# Office hours: when do bands split without a magnetic field?

**Student:** GeTe has a cubic form and a rhombohedral, ferroelectric form. I am told that the bands of the second may split by spin and those of the first may not. Neither is in a magnetic field. What decides?

**Lecturer:** Inversion symmetry. Here is the claim, for electrons without magnetic field or magnetic order.

1. With an inversion centre, every level at every $\mathbf k$ has even degeneracy.
2. Without one, a pair of bands separated from all others is described by
$$h(\mathbf k)=E_0(\mathbf k)+\boldsymbol\Omega(\mathbf k)\cdot\boldsymbol\sigma,\qquad \boldsymbol\Omega(-\mathbf k)=-\boldsymbol\Omega(\mathbf k),$$
with energies $E_0\pm|\boldsymbol\Omega|$ and splitting $2|\boldsymbol\Omega|$. It vanishes at every $\mathbf k=\mathbf G/2$, where $\mathbf G$ is a reciprocal lattice vector.

The Pauli matrices $\boldsymbol\sigma$ in $h$ act on the two members of the pair, which need not be pure spin states.

**Student:** A ferroelectric has a built-in polarisation. Is that "zero field"?

**Lecturer:** "Zero field" means zero magnetic field. The polar arrangement of the ions enters through the periodic potential $V(\mathbf r)$, which is real. The Hamiltonian for both forms is
$$H=\frac{p^2}{2m}+V+\frac{\hbar}{4m^2c^2}(\nabla V\times\mathbf p)\cdot\boldsymbol\sigma .$$
In this line $\boldsymbol\sigma$ is the true spin.

## Which structure has an inversion centre?

**Student:** Prove that the ferroelectric form has none. Perhaps the centre has just moved.

**Lecturer:** Put Ge on the lattice points $\mathbf R$ and Te on $\mathbf R+\mathbf d$. Inversion about $\mathbf c$ sends $\mathbf r$ to $2\mathbf c-\mathbf r$. Ge must land on Ge, so $2\mathbf c$ is a lattice vector. Te then lands on $-\mathbf d$ plus a lattice vector, which is a Te site if and only if $2\mathbf d$ is a lattice vector.

Take the structures as
$$\mathbf d=\left(\tfrac12+\xi\right)(\mathbf a_1+\mathbf a_2+\mathbf a_3),$$
with primitive vectors of equal length and equal mutual angles. The cubic form has $\xi=0$ and face-centred cubic vectors. Then $2\mathbf d$ is a lattice vector, and there is a centre. The ferroelectric form has $0<\xi<\tfrac12$. Then $2\mathbf d=(1+2\xi)(\mathbf a_1+\mathbf a_2+\mathbf a_3)$ is not a lattice vector, and no choice of $\mathbf c$ helps.

## First derivation: operators acting on states

**Student:** I would write $E(\mathbf k,\uparrow)=E(-\mathbf k,\downarrow)$ from time reversal, $E(\mathbf k,\uparrow)=E(-\mathbf k,\uparrow)$ from inversion, and combine them. Is that enough?

**Lecturer:** It has the right shape, but $H$ contains $\boldsymbol\sigma$, so the arrows need not label conserved spin. We can argue without them.

Let $\Theta=i\sigma_yK$, where $K$ is complex conjugation. It reverses $\mathbf p$ and $\boldsymbol\sigma$ and leaves $V$ alone, so it commutes with $H$. Since $i\sigma_y$ is real, $\Theta^2=(i\sigma_y)^2=-1$. Being antiunitary, it obeys $\langle\Theta\phi|\Theta\psi\rangle=\langle\psi|\phi\rangle$. Set $\phi=\Theta\psi$:
$$-\langle\psi|\Theta\psi\rangle=\langle\Theta^2\psi|\Theta\psi\rangle=\langle\psi|\Theta\psi\rangle .$$
Hence $\langle\psi|\Theta\psi\rangle=0$.

**Student:** So each state has an orthogonal partner of equal energy. Why isn't every band degenerate already?

**Lecturer:** Check where the partner lives. A Bloch state gains $e^{i\mathbf k\cdot\mathbf R}$ under translation. Conjugation turns this into $e^{-i\mathbf k\cdot\mathbf R}$, so $\Theta\psi$ lives at $-\mathbf k$.

Now place an inversion centre at the origin and let $(\Pi\psi)(\mathbf r)=\psi(-\mathbf r)$. Spin is untouched. Both $\nabla V$ and $\mathbf p$ change sign, so the spin-orbit term is unchanged and $\Pi$ commutes with $H$. It too sends $\mathbf k$ to $-\mathbf k$. The product $\Pi\Theta$ therefore returns to $\mathbf k$. It is antiunitary, and because its factors commute,
$$(\Pi\Theta)^2=\Pi^2\Theta^2=-1 .$$
The orthogonality argument used nothing else, so it applies to $\Pi\Theta$.

**Student:** That gives me two states. What if the level holds three?

**Lecturer:** Remove $\psi$ and $\Pi\Theta\psi$ from the level. The states orthogonal to both are again mapped among themselves by $\Pi\Theta$, so a leftover state would need another orthogonal partner. The degeneracy is even, which proves the first claim.

**Student:** And without inversion?

**Lecturer:** Take two bands separated from the others. At $\mathbf k\ne\mathbf G/2$ choose any orthonormal pair $\psi_1(\mathbf k),\psi_2(\mathbf k)$ spanning them. Define the pair at $-\mathbf k$ by
$$\psi_1(-\mathbf k)=\Theta\psi_2(\mathbf k),\qquad \psi_2(-\mathbf k)=-\Theta\psi_1(\mathbf k).$$
Applying the rule twice returns the original pair, because $\Theta^2=-1$. With $h_{ab}=\langle\psi_a|H|\psi_b\rangle$, antiunitarity gives
$$h_{11}(-\mathbf k)=h_{22}(\mathbf k),\quad h_{22}(-\mathbf k)=h_{11}(\mathbf k),\quad h_{12}(-\mathbf k)=-h_{12}(\mathbf k).$$
Since $E_0=(h_{11}+h_{22})/2$, $\Omega_z=(h_{11}-h_{22})/2$ and $h_{12}=\Omega_x-i\Omega_y$, $E_0$ is even and all three components of $\boldsymbol\Omega$ are odd.

**Student:** You chose the basis at $-\mathbf k$ to make that happen. Isn't the oddness empty?

**Lecturer:** The sign of $\boldsymbol\Omega$ depends on that convention. The consequences for energies do not: $E_0$ and $|\boldsymbol\Omega|$ are even. The true spin also obeys $\langle\Theta\psi|\boldsymbol\sigma|\Theta\psi\rangle=-\langle\psi|\boldsymbol\sigma|\psi\rangle$, so partners at $\pm\mathbf k$ carry opposite spin.

At $\mathbf k=\mathbf G/2$ there is no freedom left. There $\mathbf k$ and $-\mathbf k$ differ by $\mathbf G$, and $e^{i\mathbf G\cdot\mathbf R}=1$ makes them the same Bloch label. Choose $\psi_2=-\Theta\psi_1$, which is orthogonal to $\psi_1$. The three relations now connect $h$ to itself: $h_{11}=h_{22}$ and $h_{12}=-h_{12}=0$. Thus $\boldsymbol\Omega(\mathbf G/2)=0$.

**Student:** How many such points are there?

**Lecturer:** Write $\mathbf G/2=(n_1\mathbf b_1+n_2\mathbf b_2+n_3\mathbf b_3)/2$. Changing an $n_i$ by 2 adds a reciprocal lattice vector, so each $n_i$ counts as 0 or 1. That makes eight distinct points, in either form of GeTe.

## Second derivation: transposes and determinants

**Student:** I would trust it more if it came out of the k·p matrix, without antiunitary operators.

**Lecturer:** Then expand about $\mathbf k_0=\mathbf G/2$ and put $\mathbf k=\mathbf k_0+\mathbf q$. The translation factors $e^{i\mathbf k_0\cdot\mathbf R}$ are $\pm1$, so we can use real orthonormal functions $f_n$ at $\mathbf k_0$: normalised cosines and sines of $(\mathbf k_0+\mathbf K)\cdot\mathbf r$, with $\mathbf K$ a reciprocal lattice vector. Keep $N$ of them, each with both spins. In the basis $e^{i\mathbf q\cdot\mathbf r}f_n$ the Hamiltonian matrix is
$$H(\mathbf q)=H(0)+\frac{\hbar}{m}\mathbf q\cdot\boldsymbol\pi+\frac{\hbar^2q^2}{2m},\qquad \boldsymbol\pi=\mathbf p+\frac{\hbar}{4mc^2}\,\boldsymbol\sigma\times\nabla V .$$

Define the dual of a matrix by $\tilde X=JX^TJ^{-1}$, where $J=1\otimes i\sigma_y$. It reverses products: $\widetilde{XY}=\tilde Y\tilde X$. In a real basis $V$ is symmetric and $\mathbf p$ is antisymmetric, by integration by parts. Also $i\sigma_y\sigma_j^T(i\sigma_y)^{-1}=-\sigma_j$ for each $j$. So the kinetic energy and $V$ are self-dual. The spin-orbit term, with one factor $\mathbf p$ and one $\boldsymbol\sigma$, is self-dual as well: reordering $\mathbf p$ and $\nabla V$ leaves $\partial_i\partial_jV$ contracted with an antisymmetric symbol, which is zero. Both parts of $\boldsymbol\pi$ change sign. Therefore
$$\tilde H(\mathbf q)=H(-\mathbf q).$$

**Student:** How does a transpose produce degeneracy?

**Lecturer:** Through the determinant. With inversion about the origin, the cosines are even and the sines odd, so $\Pi$ is a diagonal matrix of signs and $\Pi H(\mathbf q)\Pi=H(-\mathbf q)$. Form
$$M=\left[E-H(\mathbf q)\right]\Pi J .$$
Using $JH^T=\Pi H\Pi J$, we get
$$M^T=-J\Pi(E-H^T)=-\Pi(E-\Pi H\Pi)J=-M .$$
The determinant of an antisymmetric matrix of even size is the square of its Pfaffian, a polynomial in the entries. Since $\det J=1$, and $\det\Pi=1$ because each sign occurs once per spin,
$$\det[E-H(\mathbf q)]=(\operatorname{Pf}M)^2 .$$
A squared polynomial has roots of even multiplicity. As $\mathbf q$ is arbitrary, this is the first claim again.

**Student:** Show me one case where I can see the square.

**Lecturer:** Take one even and one odd function, with $\tau_i$ acting on these two. The matrix
$$H=e+d_1\tau_z+\tau_x(d_2\sigma_x+d_3\sigma_y+d_4\sigma_z)+d_5\tau_y$$
has both symmetries if $e,d_1$ are even in $\mathbf q$ and $d_2,\dots,d_5$ are odd. The five matrices multiplying the $d_i$ anticommute and square to 1, and the determinant is
$$\det(E-H)=\left[(E-e)^2-\textstyle\sum_i d_i^2\right]^2 .$$

**Student:** Now take the centre away.

**Lecturer:** At $\mathbf q=0$ we still have $\tilde H(0)=H(0)$. The same calculation with $\Pi$ replaced by 1 gives a square, so levels at $\mathbf G/2$ remain even-fold.

Take a twofold level there, separated from the rest. The spectral theorem for quaternionic Hermitian matrices supplies a unitary $U$ with $UJU^T=J$ that diagonalises $H(0)$. This change of basis preserves the rule for the dual. For small $\mathbf q$, draw a contour around the two energies that grow out of this level, and no others. The projector onto them is
$$P(\mathbf q)=\oint\frac{dE}{2\pi i}\,[E-H(\mathbf q)]^{-1},\qquad \tilde P(\mathbf q)=P(-\mathbf q).$$
Let $u$ hold the two basis columns of the level at $\mathbf q=0$, and set
$$S=u^\dagger Pu,\qquad h=S^{-1/2}\,u^\dagger HPu\,S^{-1/2}.$$
Since $S(0)=1$ and $P$ is continuous, $S$ is invertible near $\mathbf q=0$. The columns of $PuS^{-1/2}$ are orthonormal and span the two bands, so the eigenvalues of $h$ are the two band energies.

**Student:** Where does the oddness enter?

**Lecturer:** $H$ and $P$ commute, so the dual of $HP$ at $\mathbf q$ is $HP$ at $-\mathbf q$. The same rule holds for $S$, and for $S^{-1/2}$. The product defining $h$ reads the same in reverse order, hence $\tilde h(\mathbf q)=h(-\mathbf q)$. For a two-by-two matrix the dual keeps 1 and reverses $\boldsymbol\sigma$:
$$E_0(-\mathbf q)=E_0(\mathbf q),\qquad \boldsymbol\Omega(-\mathbf q)=-\boldsymbol\Omega(\mathbf q),\qquad \boldsymbol\Omega(0)=0 .$$
This time $h$ is a smooth function of $\mathbf q$, so the Taylor series of $\boldsymbol\Omega$ contains odd powers only.

## What the ferroelectric form allows

**Student:** Then broken inversion guarantees a splitting away from $\mathbf G/2$?

**Lecturer:** No. It permits one. If the spin-orbit term is dropped, $H$ does not contain $\boldsymbol\sigma$, both spins have equal energies, and $\boldsymbol\Omega=0$ whatever the structure. Other crystal symmetries can also force zeros.

In our ferroelectric structure, permuting $\mathbf a_1,\mathbf a_2,\mathbf a_3$ leaves $\mathbf d$ fixed. These permutations are threefold rotations about the polar axis $z$ and mirrors containing it. Choose $\mathbf k_0=(\mathbf b_1+\mathbf b_2+\mathbf b_3)/2$, on that axis, and a doublet that transforms like spin one half. In the frame just built, $\boldsymbol\Omega$ then transforms as an axial vector while $\mathbf q$ is polar.

Write the linear term as $\Omega_i=\sum_jM_{ij}q_j$. The threefold axis leaves $M_{xx}=M_{yy}$, $M_{xy}=-M_{yx}$ and $M_{zz}$. Under the mirror $x\to-x$, $\boldsymbol\Omega$ goes to $(\Omega_x,-\Omega_y,-\Omega_z)$, which removes $M_{xx}$, $M_{yy}$ and $M_{zz}$. What remains is
$$\boldsymbol\Omega=\alpha\,(-q_y,\,q_x,\,0).$$

**Student:** Can I watch $\alpha$ appear as the centre disappears?

**Lecturer:** In a model, yes. Put an even and an odd doublet at $\mathbf k_0$, each built from an orbital unchanged by the rotations and mirrors, and keep
$$H=\Delta\tau_z+vq_z\tau_y+\tau_x\left[u+\beta(q_x\sigma_y-q_y\sigma_x)\right].$$
Inversion is $\tau_z$ together with $\mathbf q\to-\mathbf q$. It reverses the $u$ term and preserves the rest, so $u=0$ for the cubic form and $u\neq0$ for the ferroelectric one. The coefficient $\beta$ represents spin-orbit coupling.

The bracketed operator $q_x\sigma_y-q_y\sigma_x$ commutes with $H$ and has eigenvalues $\pm q_\perp$, where $q_\perp^2=q_x^2+q_y^2$. For each eigenvalue, $H$ is a sum of three anticommuting $\tau$ matrices. The upper pair of bands is
$$E_\pm=\sqrt{\Delta^2+v^2q_z^2+(u\pm\beta q_\perp)^2}.$$
The two squares differ by $4u\beta q_\perp$. The splitting vanishes if and only if $u=0$, $\beta=0$ or $q_\perp=0$: with a centre, without spin-orbit coupling, or on the polar axis through $\mathbf k_0$. At $q_z=0$ the slope at small $q_\perp$ gives
$$E_+-E_-\simeq2\alpha q_\perp,\qquad \alpha=\frac{u\beta}{\sqrt{\Delta^2+u^2}} .$$

**Student:** Numbers, please.

**Lecturer:** These are assumed parameters of the model, not data for GeTe: $\Delta$ = 0.3 eV, $u$ = 0.2 eV and $\beta$ = 3 eV Å. They give $\alpha$ = 1.66 eV Å. At $q_z=0$ and $q_\perp$ = 0.02 Å⁻¹:

| Model | $E_-$ (eV) | $E_+$ (eV) | Splitting (meV) |
|---|---|---|---|
| cubic, $u=0$ | 0.3059 | 0.3059 | 0 |
| ferroelectric | 0.3311 | 0.3970 | 65.9 |

The linear formula gives 66.6 meV for the last entry.

Taking the centre away, the step from $u=0$ to $u\neq0$, is drawn here for the upper pair of bands along $q_x$ at $q_y=q_z=0$, with $\Delta$ = 0.3 eV and $\beta$ = 3 eV Å in both forms and $u$ = 0.2 eV in the ferroelectric one. The twofold cubic band becomes two bands, mirror images of each other, which still meet at $\mathbf k_0$ but have their minima on either side of it.

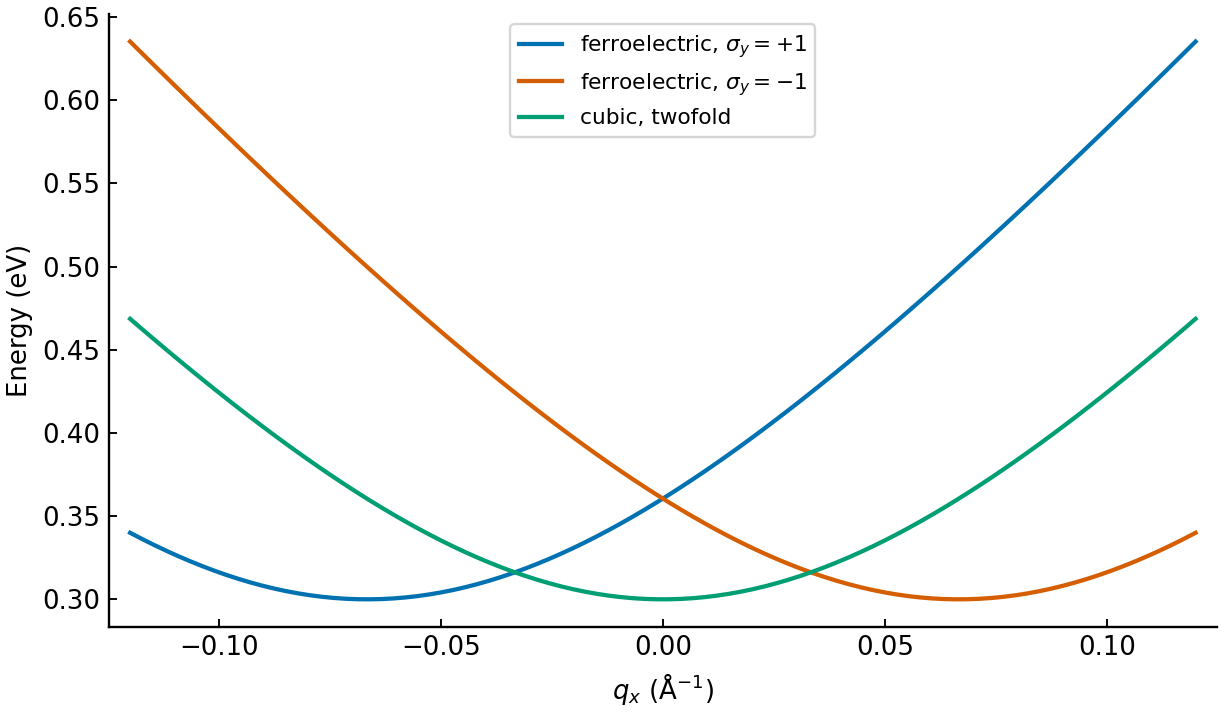

**Student:** And if I reverse the polarisation?

**Lecturer:** In the model that is $u\to-u$. The two energies are exchanged between the eigenvalues $\pm q_\perp$, so the set of energies is unchanged. But $\alpha$ changes sign, and $\boldsymbol\Omega$ reverses.

## What each route assumes

**Student:** If both routes end in the same place, what do I gain from the second?

**Lecturer:** Different premises and different extra information. Both assume one electron in a real periodic potential, with the spin-orbit term above and no magnetic field or magnetic order. Both need an inversion centre for the first claim, and a separated pair of bands for the two-by-two form.

- **The state route** assumes an antiunitary symmetry with square $-1$. It needs no finite basis and no expansion point. It works wherever the pair is separated at both $\mathbf k$ and $-\mathbf k$. Its basis is chosen independently for each such pair of points, so it gives no smoothness and no Taylor series.
- **The matrix route** assumes a finite real basis at $\mathbf G/2$, with both spins for every function. Its determinant argument holds for any $\mathbf q$ and any $N$, and needs no separated pair. Its $\boldsymbol\Omega$ is constructed near $\mathbf G/2$, where the contour encloses two levels and $S$ is invertible. In return $\boldsymbol\Omega$ is smooth, which is what allowed us to speak of a linear coefficient $\alpha$.

**Student:** So for a splitting at $\mathbf k$ I need broken inversion, spin-orbit coupling, a point other than $\mathbf G/2$, and no further symmetry that forces $\boldsymbol\Omega(\mathbf k)=0$.

**Lecturer:** Those are necessary conditions. The necessary and sufficient one for a separated pair is $\boldsymbol\Omega(\mathbf k)\neq0$.